# Melting temperature of amorphous silicon in a model with zero residual entropy

## The problem

A layer of silicon has been made amorphous by implantation and is heated at constant pressure. It is treated as a model system with three phases: crystal (c), amorphous solid (a) and liquid (l). All molar quantities refer to one mole of atoms, and differences are taken from the crystal:

$$\Delta X_{ac}=X_a-X_c,\qquad \Delta X_{lc}=X_l-X_c .$$

The data are assumed values of the model, so the results belong to the model.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Melting temperature of the crystal | $T_m$ | 1700 K |
| Enthalpy, liquid minus crystal | $\Delta H_{lc}$ | 50 kJ/mol |
| Enthalpy, amorphous minus crystal | $\Delta H_{ac}$ | 12 kJ/mol |

**Premises.**

- The differences $\Delta H_{lc}$ and $\Delta S_{lc}$ are constant between 1100 K and $T_m$.
- The differences $\Delta H_{ac}$ and $\Delta S_{ac}$ are constant from 0 K to $T_m$.
- The crystal has zero entropy at 0 K. The constant $\Delta S_{ac}$ therefore equals the residual entropy of the amorphous phase, which is set to zero in parts (a) to (c).
- The amorphous structure does not relax, so it has a definite free energy at each temperature.
- Crystallization is suppressed in parts (a) and (b). The crystal serves there as the reference for free energies.

**Find**

(a) the temperature $T_{al}$ at which the amorphous and liquid free energies cross;

(b) the order of the three free energies at 1100 K and at 1500 K;

(c) the heat absorbed when the amorphous phase melts at $T_{al}$, and the net heat when that melt then freezes into crystal at the same temperature;

(d) the change in $T_{al}$ if the residual entropy is instead an assumed 1.5 J/(mol K), and the residual entropy at which $T_{al}$ reaches $T_m$.

## Part (a): the crossing

**Pause and predict.** The table lists no entropy of melting. Which entry supplies it?

The melting temperature does. Crystal and liquid have equal molar Gibbs energies at $T_m$, so $\Delta H_{lc}-T_m\,\Delta S_{lc}=0$ and

$$\Delta S_{lc}=\frac{\Delta H_{lc}}{T_m}.$$

Its value is 29.41 J/(mol K). With constant differences, the liquid lies above the crystal by

$$\Delta G_{lc}(T)=\Delta H_{lc}-T\,\Delta S_{lc}=\Delta H_{lc}\left(1-\frac{T}{T_m}\right),$$

and the amorphous phase lies above it by

$$\Delta G_{ac}(T)=\Delta H_{ac}-T\,\Delta S_{ac}.$$

**Pause and predict.** Sketch both expressions against $T$ for $\Delta S_{ac}=0$. What are their slopes?

The slope of each line is minus its entropy difference. The amorphous line is horizontal at height $\Delta H_{ac}$. The liquid line falls with slope $-\Delta S_{lc}$ and reaches zero at $T_m$. Since $\Delta H_{ac}$ is positive, the falling line meets the horizontal one before it reaches zero, which places the crossing below $T_m$.

To find the crossing, keep $\Delta S_{ac}$ general for a moment and set the two free energies equal:

$$\Delta H_{lc}-T_{al}\,\Delta S_{lc}=\Delta H_{ac}-T_{al}\,\Delta S_{ac}.$$

Collect the terms in $T_{al}$. For $\Delta S_{ac}<\Delta S_{lc}$ the division is allowed and gives

$$T_{al}=\frac{\Delta H_{lc}-\Delta H_{ac}}{\Delta S_{lc}-\Delta S_{ac}}
=T_m\,\frac{1-\Delta H_{ac}/\Delta H_{lc}}{1-\Delta S_{ac}/\Delta S_{lc}}.$$

The second form follows by taking $\Delta H_{lc}$ out of the numerator and $\Delta S_{lc}$ out of the denominator, with $\Delta H_{lc}/\Delta S_{lc}=T_m$.

With zero residual entropy the denominator is 1:

$$T_{al}=T_m\left(1-\frac{\Delta H_{ac}}{\Delta H_{lc}}\right).$$

The enthalpy ratio is (12 kJ/mol)/(50 kJ/mol) = 0.24, a pure number. Hence

**$T_{al}$ = 1700 K × (1 − 0.24) = 1292 K.**

The depression is $T_m-T_{al}=T_m\,\Delta H_{ac}/\Delta H_{lc}$, which equals 408 K.

## Part (b): which phase lies lowest?

**Pause and predict.** One of the two temperatures lies below $T_{al}$, and the other lies between $T_{al}$ and $T_m$. Which pair of phases changes order from one to the other?

Insert each temperature into $\Delta G_{lc}(T)$. The amorphous entry stays at $\Delta H_{ac}$ because $\Delta S_{ac}=0$.

| Temperature | $\Delta G_{ac}$ (kJ/mol) | $\Delta G_{lc}$ (kJ/mol) | Order |
|---|---|---|---|
| 1100 K | 12 | 17.6 | $G_c<G_a<G_l$ |
| 1500 K | 12 | 5.88 | $G_c<G_l<G_a$ |

The amorphous and liquid phases change places. At 1500 K the amorphous phase lowers its free energy by melting, by 6.12 kJ/mol. The crystal still lies below the liquid there, so the melt is undercooled with respect to the crystal by 200 K.

The falling liquid line crosses the horizontal amorphous line at $T_{al}$ = 1292 K. Plotted are the molar free energies relative to the crystal from 1100 K to $T_m$ = 1700 K, for zero residual entropy, $\Delta H_{lc}$ = 50 kJ/mol and $\Delta H_{ac}$ = 12 kJ/mol. The crystal line lies lowest throughout, and the liquid reaches it only at $T_m$.

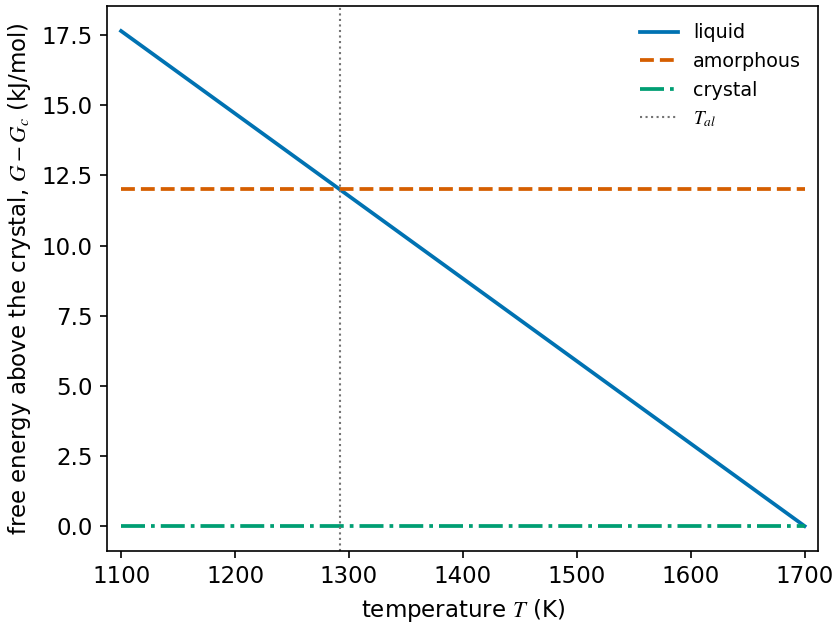

## Part (c): heat absorbed and heat released

Now allow the melt to crystallize.

**Pause and predict.** Melting absorbs heat and freezing releases it. If both happen at $T_{al}$, do the two amounts cancel?

At constant pressure, with no work other than that of expansion, the heat absorbed equals the change in enthalpy. For amorphous to liquid this is

$$H_l-H_a=\Delta H_{lc}-\Delta H_{ac},$$

which equals 38 kJ/mol. The entropy gives the same heat: $T_{al}\,\Delta S_{lc}$ = (1292 K) × (29.41 J/(mol K)) = 38 kJ/mol.

For liquid to crystal the enthalpy changes by $-\Delta H_{lc}$, or −50 kJ/mol. The sum of the two steps is

$$(\Delta H_{lc}-\Delta H_{ac})-\Delta H_{lc}=-\Delta H_{ac}.$$

The amounts do not cancel: **the sequence releases a net 12 kJ/mol**. This is the heat that direct crystallization of the amorphous phase would release at the same temperature, since enthalpy depends on the initial and final states and not on the path.

## Part (d): restoring a residual entropy

**Pause and predict.** A positive $\Delta S_{ac}$ tilts the amorphous line downwards. Does the crossing move to a higher or a lower temperature?

In the general formula the numerator $\Delta H_{lc}-\Delta H_{ac}$ is unchanged, while the denominator $\Delta S_{lc}-\Delta S_{ac}$ shrinks. The crossing therefore moves up. With the assumed residual entropy of 1.5 J/(mol K),

$$T_{al}=\frac{\Delta H_{lc}-\Delta H_{ac}}{\Delta S_{lc}-\Delta S_{ac}}$$

becomes (38000 J/mol)/(27.91 J/(mol K)) = **1361 K**. The rise above the result of part (a) is 69 K.

To find where the depression ends, subtract the general $T_{al}$ from $T_m$ and use $T_m\,\Delta S_{lc}=\Delta H_{lc}$:

$$T_m-T_{al}=\frac{\Delta H_{ac}-T_m\,\Delta S_{ac}}{\Delta S_{lc}-\Delta S_{ac}}.$$

**Pause and predict.** Which free energy difference stands in the numerator?

It is $\Delta G_{ac}(T_m)$, the height of the amorphous phase above the crystal at the crystal's melting temperature. The depression vanishes when this height does, at

$$\Delta S_{ac}=\frac{\Delta H_{ac}}{T_m}.$$

For the model this is **7.06 J/(mol K)**. It lies below $\Delta S_{lc}$ because $\Delta H_{ac}<\Delta H_{lc}$, so the denominator is still positive there. For any smaller residual entropy the numerator and denominator are both positive, and the amorphous phase melts below $T_m$.